# Driven similarity renormalisation group: amplitudes and regularised second-order energy

## Premises

The spin orbitals are real, orthonormal and divided into core, active and virtual sets. The complete active space (CAS) is spanned by the $N$-electron determinants with every core orbital filled and every virtual orbital empty. The reference $\Psi_0$ is a real, normalised vector of this space, and $\langle X\rangle=\langle\Psi_0|X|\Psi_0\rangle$. The indices $i,j$ label holes (core or active), $a,b$ particles (active or virtual), $u,v,w$ active orbitals and $p,q,m,n$ any orbitals.

Braces denote the Mukherjee–Kutzelnigg normal order with respect to $\Psi_0$. With $\gamma_{pq}=\langle a^\dagger_pa_q\rangle$, it reads $\{a^\dagger_pa_q\}=a^\dagger_pa_q-\gamma_{pq}$ and

$$\begin{aligned}\{a^\dagger_pa^\dagger_qa_na_m\}={}&a^\dagger_pa^\dagger_qa_na_m-\langle a^\dagger_pa^\dagger_qa_na_m\rangle-\gamma_{pm}\{a^\dagger_qa_n\}-\gamma_{qn}\{a^\dagger_pa_m\}\\&+\gamma_{pn}\{a^\dagger_qa_m\}+\gamma_{qm}\{a^\dagger_pa_n\}.\end{aligned}\tag{1}$$

The Hamiltonian is

$$H=E_{\rm ref}+\sum_{pq}f_{pq}\{a^\dagger_pa_q\}+\tfrac14\sum_{pqmn}\langle pq\|mn\rangle\{a^\dagger_pa^\dagger_qa_na_m\},$$

with $E_{\rm ref}=\langle H\rangle$. The orbitals diagonalise the Fock matrix $f$ within each set, and $\varepsilon_p=f_{pp}$. The zeroth-order part is $H_0=E_{\rm ref}+\sum_p\varepsilon_p\{a^\dagger_pa_p\}$, and $H_1=H-H_0$ counts as first order.

The excitations $\tau_\mu$ are the singles $\tau^a_i=\{a^\dagger_aa_i\}$ and doubles $\tau^{ab}_{ij}=\{a^\dagger_aa^\dagger_ba_ja_i\}$, with $i<j$ and $a<b$, that have at least one core or virtual index. Their coefficients $h_\mu$ in $H$ are $f_{ai}$ and $\langle ab\|ij\rangle$. Their denominators $D_\mu$ are $\varepsilon_i-\varepsilon_a$ and $\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b$, so an upward excitation has $D_\mu<0$.

The driven similarity renormalisation group (DSRG) uses the unitary transformation

$$\bar H=e^{-A}He^{A},\qquad A=T-T^\dagger,\qquad T=\sum_\mu t_\mu\tau_\mu,$$

and the energy $E=\langle\bar H\rangle$, with $\Psi_0$ held fixed. Let $\bar H_\mu$ be the coefficient of $\tau_\mu$ in the normal-ordered $\bar H$. The real amplitudes $t_\mu$ are fixed by the source condition

$$\bar H_\mu=r_\mu,\qquad r_\mu=(\bar H_\mu+D_\mu t_\mu)\,e^{-sD_\mu^2}.\tag{2}$$

The flow parameter $s\ge0$ has the dimension of an inverse squared energy. For $D_\mu\ne0$, condition (2) gives $t_\mu=0$ at $s=0$ and becomes $\bar H_\mu=0$ as $s\to\infty$. For $D_\mu=0$ it is empty, and $t_\mu$ is defined by its limit.

## Results

**Amplitudes.** At first order,

$$t_\mu=g_\mu\frac{1-e^{-sD_\mu^2}}{D_\mu},\qquad r_\mu=g_\mu e^{-sD_\mu^2}.\tag{3}$$

For doubles $g_\mu=h_\mu$. For singles

$$g^b_j=h^b_j+\sum_{uv}(\varepsilon_u-\varepsilon_v)\gamma_{uv}\,t^{ub}_{vj},\tag{4}$$

which reduces to $h^b_j$ if $\gamma$ is diagonal.

**Bound.** For every denominator, $|t_\mu|\le\kappa\sqrt s\,|g_\mu|$, with $\kappa$ = 0.63817.

**Energy.** The first-order energy vanishes. With the first-order values (3), the second-order energy is

$$E^{(2)}=\sum_{\mu\nu}(h_\mu+r_\mu)S_{\mu\nu}t_\nu,\qquad S_{\mu\nu}=\langle\tau_\mu^\dagger\tau_\nu\rangle.\tag{5}$$

Without active orbitals it becomes

$$E^{(2)}=\sum_\mu|h_\mu|^2\,\frac{1-e^{-2sD_\mu^2}}{D_\mu}.\tag{6}$$

**Rank.** Equation (5) requires the density cumulants of $\Psi_0$ up to three-body rank and none beyond.

## Problem 1. Two states

Two orthonormal states have $H_{00}=0$, $H_{11}=-D$ and $H_{01}=H_{10}=h$. Take $|0\rangle$ as reference and $\tau=|1\rangle\langle0|$. Show that (2) gives the amplitude (3) with $g=h$ and the energy (6). Compare with the eigenvalues at $D=0$.

**Solution.** The operator $e^A$ is a rotation by the angle $t$:

$$e^A|0\rangle=\cos t\,|0\rangle+\sin t\,|1\rangle,\qquad e^A|1\rangle=-\sin t\,|0\rangle+\cos t\,|1\rangle.$$

Hence

$$\bar H_{10}=h\cos2t-\tfrac12D\sin2t,\qquad E=h\sin2t-D\sin^2t.$$

To first order in $h$ and $t$, $\bar H_{10}=h-Dt$. The bracket in the source is then $h$, and (2) reads $h-Dt=he^{-sD^2}$. Its solution is $t=h(1-e^{-sD^2})/D$. To second order the energy is

$$E^{(2)}=2ht-Dt^2=(h+r)\,t=h^2\,\frac{(1+e^{-sD^2})(1-e^{-sD^2})}{D}.$$

The numerator equals $1-e^{-2sD^2}$, so the exponent in the energy is twice that in the amplitude.

At $D=0$ the eigenvalues of $H$ are $\pm h$, whereas $E^{(2)}\to0$ at finite $s$. The splitting of two degenerate states is therefore absent from $E^{(2)}$. It enters $E_{\rm ref}$ if both states belong to the CAS and the reference diagonalises $H$ there.

## Problem 2. Bounds on the regularised denominator

Show that $\varphi_s(D)=(1-e^{-sD^2})/D$ is smooth at $D=0$. Find its largest magnitude, and that of one term of (6).

**Solution.** The representation

$$\varphi_s(D)=D\int_0^se^{-\sigma D^2}\,d\sigma$$

shows that $\varphi_s$ is smooth and odd, with $\varphi_s=sD+O(D^3)$. With $y=\sqrt s\,D$,

$$\varphi_s=\sqrt s\,F(y),\qquad F(y)=\frac{1-e^{-y^2}}{y}.$$

For $y>0$ the function $F$ is positive, and it vanishes at both ends of this range. Its derivative is zero where

$$e^{y^2}=1+2y^2.$$

The function $e^z-1-2z$ is convex, starts from zero with negative slope and grows without limit, so it has one positive root $z=y_*^2$. Numerically $y_*$ = 1.1209. Inserting $e^{-y_*^2}=1/(1+2y_*^2)$ into $F$ gives the maximum

$$\kappa=\frac{2y_*}{1+2y_*^2},$$

which is 0.63817. Thus $|\varphi_s|\le\kappa\sqrt s$, with equality at $|D|=y_*/\sqrt s$.

A term of (6) is $|h|^2\varphi_{2s}(D)$. Its magnitude is at most $\kappa\sqrt{2s}\,|h|^2$, where $\kappa\sqrt2$ = 0.9025. It is the fraction $1-e^{-2sD^2}$ of the unregularised term $|h|^2/D$. This fraction rises from zero at $D=0$ through 0.865 at $|D|=s^{-1/2}$ towards one, so $s^{-1/2}$ is the energy scale below which contributions are damped.

## Problem 3. Action on the reference

Show that $\tau_\mu^\dagger\Psi_0=0$, that $\tau_\mu\Psi_0$ is orthogonal to the CAS, and that

$$H_1\Psi_0=\sum_\mu h_\mu\tau_\mu\Psi_0+\Phi,\tag{7}$$

where $\Phi$ lies in the CAS.

**Solution.** The element $\gamma_{pq}$ equals $\delta_{pq}$ if an index is core and zero if an index is virtual. An element $\gamma_{ai}$ between a particle and a hole therefore vanishes unless both are active. Every one-body term that (1) subtracts from an excitation thus keeps the core or virtual index, and the subtracted constants are zero.

So $\tau_\mu$ is a combination of plain operator strings, each of which fills a virtual orbital or empties a core orbital, and none of which does the reverse. Such a string takes $\Psi_0$ into the orthogonal complement of the CAS. Its adjoint empties a virtual orbital or fills a core orbital, which gives zero on $\Psi_0$. In particular $\langle\tau_\mu\rangle=\langle\tau_\mu^\dagger\rangle=0$.

Now take any normal-ordered string of $H_1$. If it contains a virtual annihilator, each of its terms gives zero on $\Psi_0$. If it contains a core creator, anticommute that operator to the right, where it gives zero. The anticommutators produced on the way cancel the terms subtracted in (1). The remaining strings create particles and annihilate holes. They are the $\tau_\mu$ and the strings with all indices active, and the latter produce $\Phi$.

## Problem 4. First-order amplitudes

Derive (3), (4) and the amplitude bound for a general CAS reference.

**Solution.** The first-order part of $\bar H$ is $H_1+[H_0,A]$, and

$$[H_0,A]=[H_0,T]+[H_0,T]^\dagger.$$

From $[H_0,a^\dagger_p]=\varepsilon_pa^\dagger_p$ and $[H_0,a_p]=-\varepsilon_pa_p$, commutation with $H_0$ multiplies a plain string by minus its denominator. For singles this gives $[H_0,\tau^b_j]=-D^b_j\tau^b_j$.

A double $\tau^{ub}_{vj}$ contains, by (1), the term $-\gamma_{uv}\tau^b_j$. This term acquires the factor $-D^b_j$, while the two-body string acquires $-D^{ub}_{vj}=-D^b_j+\varepsilon_u-\varepsilon_v$. The commutator is therefore $-D^{ub}_{vj}\tau^{ub}_{vj}$ plus the remainder $(\varepsilon_u-\varepsilon_v)\gamma_{uv}\tau^b_j$, and the other three subtracted terms leave remainders of the same form.

Write the doubles as an unrestricted sum with antisymmetric amplitudes and a factor $\tfrac14$. The four remainders then contribute equally and cancel that factor:

$$[H_0,T]=-\sum_\mu D_\mu t_\mu\tau_\mu+\sum_{jb}\sum_{uv}(\varepsilon_u-\varepsilon_v)\gamma_{uv}t^{ub}_{vj}\,\tau^b_j.\tag{8}$$

The adjoint consists of de-excitations and adds nothing to $\bar H_\mu$. Hence $\bar H_\mu=g_\mu-D_\mu t_\mu$ at first order, with $g_\mu$ as stated in the results. Condition (2) becomes

$$g_\mu-D_\mu t_\mu=g_\mu e^{-sD_\mu^2},$$

which is (3). The doubles follow directly from the integrals, and they determine the singles through (4). Since $t_\mu=g_\mu\varphi_s(D_\mu)$, Problem 2 gives $|t_\mu|\le\kappa\sqrt s\,|g_\mu|$.

## Problem 5. Second-order energy

Derive (5) and (6), and show that $E^{(2)}$ is bounded at finite $s$ for all denominators.

**Solution.** Expand $A=A_1+A_2+\dots$ in orders of $H_1$. The Baker–Campbell–Hausdorff series gives

$$E^{(1)}=\langle H_1\rangle+\langle[H_0,A_1]\rangle,$$

$$E^{(2)}=\langle[H_0,A_2]\rangle+\langle[X,A_1]\rangle,\qquad X=H_1+\tfrac12[H_0,A_1].$$

Normal order makes $\langle H_1\rangle=0$. By (8), which holds for any amplitudes, $[H_0,A_n]$ is a combination of the $\tau_\mu$ and $\tau_\mu^\dagger$, whose expectation values vanish. Thus $E^{(1)}=0$, and $A_2$ drops out of $E^{(2)}$.

Let $T$ now hold the first-order amplitudes. Problem 3 gives $A_1\Psi_0=T\Psi_0$. Since $X$ is real and symmetric and $A_1$ is antisymmetric,

$$E^{(2)}=2\langle X\Psi_0|T\Psi_0\rangle.$$

By the source condition, the coefficient of $\tau_\mu$ in $[H_0,A_1]$ is $r_\mu-h_\mu$. Together with (7), this yields

$$X\Psi_0=\tfrac12\sum_\mu(h_\mu+r_\mu)\tau_\mu\Psi_0+\Phi.$$

The vector $\Phi$ is orthogonal to $T\Psi_0$, and (5) follows. That equation contains no inverse of $S$, so it also holds when the vectors $\tau_\mu\Psi_0$ are linearly dependent. From $|r_\mu|\le|g_\mu|$ and the amplitude bound,

$$|E^{(2)}|\le\kappa\sqrt s\sum_{\mu\nu}(|h_\mu|+|g_\mu|)\,|S_{\mu\nu}|\,|g_\nu|.$$

Without active orbitals, the $\tau_\mu\Psi_0$ are distinct determinants, so $S_{\mu\nu}=\delta_{\mu\nu}$ and $g_\mu=h_\mu$. Each term is then the product $(h+r)t$ of Problem 1, which proves (6). For a Hartree–Fock reference with nonzero denominators, the limit $s\to\infty$ is the Møller–Plesset energy $\sum_\mu|h_\mu|^2/D_\mu$.

## Problem 6. Rank of the cumulants

The product $\tau_\mu^\dagger\tau_\nu$ of two doubles contains four creators and four annihilators. Show that $S$ needs no four-body cumulant, and give an element that contains the three-body one.

**Solution.** Since $\tau_\mu^\dagger\Psi_0=0$, the reversed product has zero expectation value, and

$$S_{\mu\nu}=\langle[\tau_\mu^\dagger,\tau_\nu]\rangle.$$

In both products of the commutator, move all creators to the left. The term that involves no anticommutator is the same in both, because each string has an even number of fermion operators, and it cancels. Every other term has lost at least one creator and one annihilator. The commutator of two operators of at most two-body rank therefore has at most three-body rank.

The $n$-body cumulant $\lambda_n$ is the $n$-body density matrix minus the antisymmetrised products of cumulants of lower rank, with $\lambda_1=\gamma$. The density matrices up to rank three, and with them $S$, are thus fixed by $\gamma$, $\lambda_2$ and $\lambda_3$. Because $\Psi_0$ is an antisymmetrised product of a core determinant and an active function, $\lambda_2$ and $\lambda_3$ vanish unless all their indices are active. The quantities $h_\mu$, $g_\mu$ and $D_\mu$ depend on the reference through $\gamma$ alone, which completes the proof.

For the example, take a diagonal $\gamma$ and $\tau=a^\dagger_ea^\dagger_ua_wa_v$, with $e$ virtual and $u,v,w$ distinct. With $\hat n_p=a^\dagger_pa_p$,

$$[\tau^\dagger,\tau]=\hat n_v\hat n_w(1-\hat n_e-\hat n_u)-\hat n_e\hat n_u(1-\hat n_v-\hat n_w).$$

The product of all four occupation numbers has cancelled. The expectation value is $\langle\hat n_v\hat n_w\rangle-\langle\hat n_u\hat n_v\hat n_w\rangle$, and its last term contains $\lambda_3$.

## Problem 7. A model of the Be₂ kind

A model dimer has four valence electrons in five spatial orbitals. All its functional forms and parameters are assumed, and the results are the model's, not those of the real molecule. The bond length $R$ enters through $x=e^{-(R-R_0)/\ell}$.

| Orbital | Label | Set | Energy |
|---|---|---|---|
| 1 | $\sigma_g(2s)$ | core | $\varepsilon_1=-\beta_sx$ |
| 2 | $\sigma_u(2s)$ | active | $\varepsilon_2=\beta_sx$ |
| 3 | $\sigma_g(2p)$ | active | $\varepsilon_3=G-\beta_\sigma x$ |
| 4, 5 | $\pi_u(2p)$ | virtual | $\varepsilon_4=\varepsilon_5=G-\beta_\pi x$ |

With the pair creators $P_p^\dagger=a^\dagger_{p\uparrow}a^\dagger_{p\downarrow}$ and the orbital occupations $\hat N_p$, the Hamiltonian is

$$H=U_0x^5+\sum_p\varepsilon_p\hat N_p+\sum_{p\ne q}K_{pq}P^\dagger_qP_p.$$

Here $K_{23}=K_{32}=K$, and every other $K_{pq}$ equals $k$. The assumed values are $R_0$ = 2.2 Å, $\ell$ = 1 Å, $G$ = 3 eV, $\beta_s$ = 1 eV, $\beta_\sigma$ = 2 eV, $\beta_\pi$ = 1.5 eV, $U_0$ = 0.7 eV, $K$ = 1 eV and $k$ = 0.3 eV. Find the lowest paired CAS state and its second-order energy.

**Solution.** Let $|pq\rangle=P_p^\dagger P_q^\dagger|{\rm vac}\rangle$. Apart from $U_0x^5$, the states $|12\rangle$ and $|13\rangle$ have the energies $0$ and $2d$, with $d=G-(\beta_s+\beta_\sigma)x$, and they are coupled by $K$. With $W=\sqrt{d^2+K^2}$, the lower eigenstate $\Psi_0=c_2|12\rangle+c_3|13\rangle$ has

$$E_{\rm ref}=U_0x^5+d-W,\qquad c_2=\sqrt{\frac{W+d}{2W}},\qquad c_3=-\sqrt{\frac{W-d}{2W}}.$$

Moving one electron breaks a pair, so $\gamma$ is diagonal. Normal ordering then changes a pair transfer by at most a constant. The Fock matrix is diagonal with the tabulated energies, the singles vanish, and $g_\mu=h_\mu$.

The coupled excitations are the pair transfers $p\to q$ with $h=k$ and $D_{pq}=2(\varepsilon_p-\varepsilon_q)$:

| Transfer | Denominator | $\tau\Psi_0$ |
|---|---|---|
| $1\to2$ | $-4\beta_sx$ | $c_3\lvert23\rangle$ |
| $1\to3$ | $-2[G-(\beta_\sigma-\beta_s)x]$ | $c_2\lvert23\rangle$ |
| $1\to4$ | $-2[G-(\beta_\pi-\beta_s)x]$ | $c_2\lvert24\rangle+c_3\lvert34\rangle$ |
| $2\to4$ | $-2[G-(\beta_s+\beta_\pi)x]$ | $c_2\lvert14\rangle$ |
| $3\to4$ | $-2(\beta_\sigma-\beta_\pi)x$ | $c_3\lvert14\rangle$ |

Orbital 5 repeats the last three rows. Transfers that reach the same determinant have the overlap $c_2c_3$, so $S$ is not diagonal and (5) is required. Put $\rho_{pq}=1+e^{-sD_{pq}^2}$ and $\varphi_{pq}=\varphi_s(D_{pq})$, so that $h+r=k\rho$ and $t=k\varphi$. Then

$$\begin{aligned}E^{(2)}=k^2\big[&2\rho_{14}\varphi_{14}+2(c_2\rho_{24}+c_3\rho_{34})(c_2\varphi_{24}+c_3\varphi_{34})\\&+(c_2\rho_{13}+c_3\rho_{12})(c_2\varphi_{13}+c_3\varphi_{12})\big].\end{aligned}\tag{9}$$

## Problem 8. Singularities of the unregularised curve

For $R\ge$ 1.9 Å, locate the singularities of (9) in the limit $s\to\infty$. Show that the curve has a dissociation limit at finite $s$.

**Solution.** For $s\to\infty$, $\rho\to1$ and $\varphi\to1/D$, so

$$E^{(2)}_\infty=k^2\left[\frac2{D_{14}}+(c_2+c_3)\left(\frac{2c_2}{D_{24}}+\frac{2c_3}{D_{34}}+\frac{c_2}{D_{13}}+\frac{c_3}{D_{12}}\right)\right].$$

The denominators $D_{13}$ and $D_{14}$ stay negative in this range. The denominator $D_{24}$ changes sign at $x=G/(\beta_s+\beta_\pi)$, that is, at $R$ = 2.018 Å. There $d\ne0$ and hence $c_2+c_3\ne0$, so the curve has a pole. The diagonal energy of $|14\rangle$ lies $W-d$ = 1.77 eV above $E_{\rm ref}$ at that distance. The pole therefore comes from the denominators of $H_0$ and not from a degeneracy of this determinant with the reference.

For $R\to\infty$, both $D_{12}$ and $D_{34}$ vanish in proportion to $x$, and

$$E^{(2)}_\infty\sim\frac Bx,\qquad B=-k^2c_3(c_2+c_3)\left[\frac1{\beta_\sigma-\beta_\pi}+\frac1{4\beta_s}\right],$$

with $c_2$ and $c_3$ taken at $x=0$. Since $B$ = 0.0268 eV is positive, the unregularised energy grows without limit and defines no binding energy.

At finite $s$, (9) is smooth in $R$ by Problem 2. As $x\to0$, $\varphi_{12}$ and $\varphi_{34}$ tend to 0, $\rho_{12}$ and $\rho_{34}$ tend to 2, and the other denominators tend to $-2G$. With $\rho_G=1+e^{-4sG^2}$, the limit is

$$E^{(2)}(R\to\infty)=k^2\varphi_s(-2G)\,\big[2\rho_G+3c_2(c_2\rho_G+2c_3)\big].\tag{10}$$

## Problem 9. The binding curve

Evaluate the curve for $s$ = 0.25 eV⁻² and find its minimum and depth. Compare it with the lowest eigenvalue $E_{\rm diag}$ of $H$ among the paired states, and repeat the depth for $s$ = 1 eV⁻².

**Solution.** The Hamiltonian leaves the space of the ten states $|pq\rangle$ invariant. Its diagonal elements there are $U_0x^5+2\varepsilon_p+2\varepsilon_q$. States that differ by one pair transfer are coupled by $K$ or $k$, and the other elements are zero. Diagonalising this matrix and evaluating (9) and (10) gives the following energies in eV.

| $R$ (Å) | $E_{\rm ref}$ | $E_{\rm ref}+E^{(2)}$ | $E_{\rm ref}+E^{(2)}_\infty$ | $E_{\rm diag}$ |
|---|---|---|---|---|
| 1.9 | 0.638 | 0.549 | 0.478 | 0.572 |
| 2.0 | 0.038 | -0.025 | -0.379 | -0.014 |
| 2.1 | -0.210 | -0.253 | -0.227 | -0.249 |
| 2.5 | -0.333 | -0.382 | -0.353 | -0.380 |
| 3.5 | -0.217 | -0.275 | -0.169 | -0.273 |
| 6.0 | -0.166 | -0.225 | 0.985 | -0.220 |
| $\infty$ | -0.162 | -0.222 | $+\infty$ | -0.216 |

At $R$ = 2.0 Å, next to the pole, the unregularised amplitude $k/D_{24}$ is 2.80. Every regularised amplitude obeys $|t|\le\kappa\sqrt s\,k$ = 0.0957 at all distances.

The energy of the model dimer is plotted against $R$, starting just beyond the pole at 2.018 Å. The regularised curve, with $s$ = 0.25 eV⁻², lies below $E_{\rm ref}$ and follows $E_{\rm diag}$ closely. The unregularised curve rises steeply towards the pole, and rises again at large $R$, where $D_{12}$ and $D_{34}$ tend to zero.

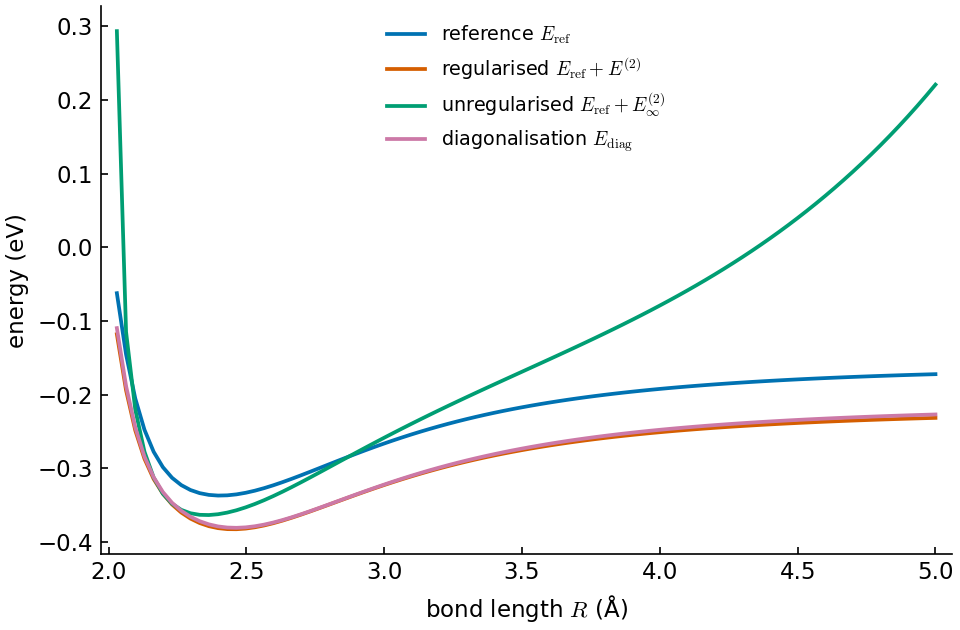

The regularised curve has its minimum at $R_e$ = 2.45 Å, where $|12\rangle$ has the weight $c_2^2$ = 0.78 in the reference. The minimum lies 0.161 eV below the dissociation limit. At the same distance, each measured from its own limit, the reference binds by 0.174 eV and the diagonalisation by 0.164 eV. The depth of the regularised curve depends on the flow parameter: for $s$ = 1 eV⁻² it is 0.154 eV.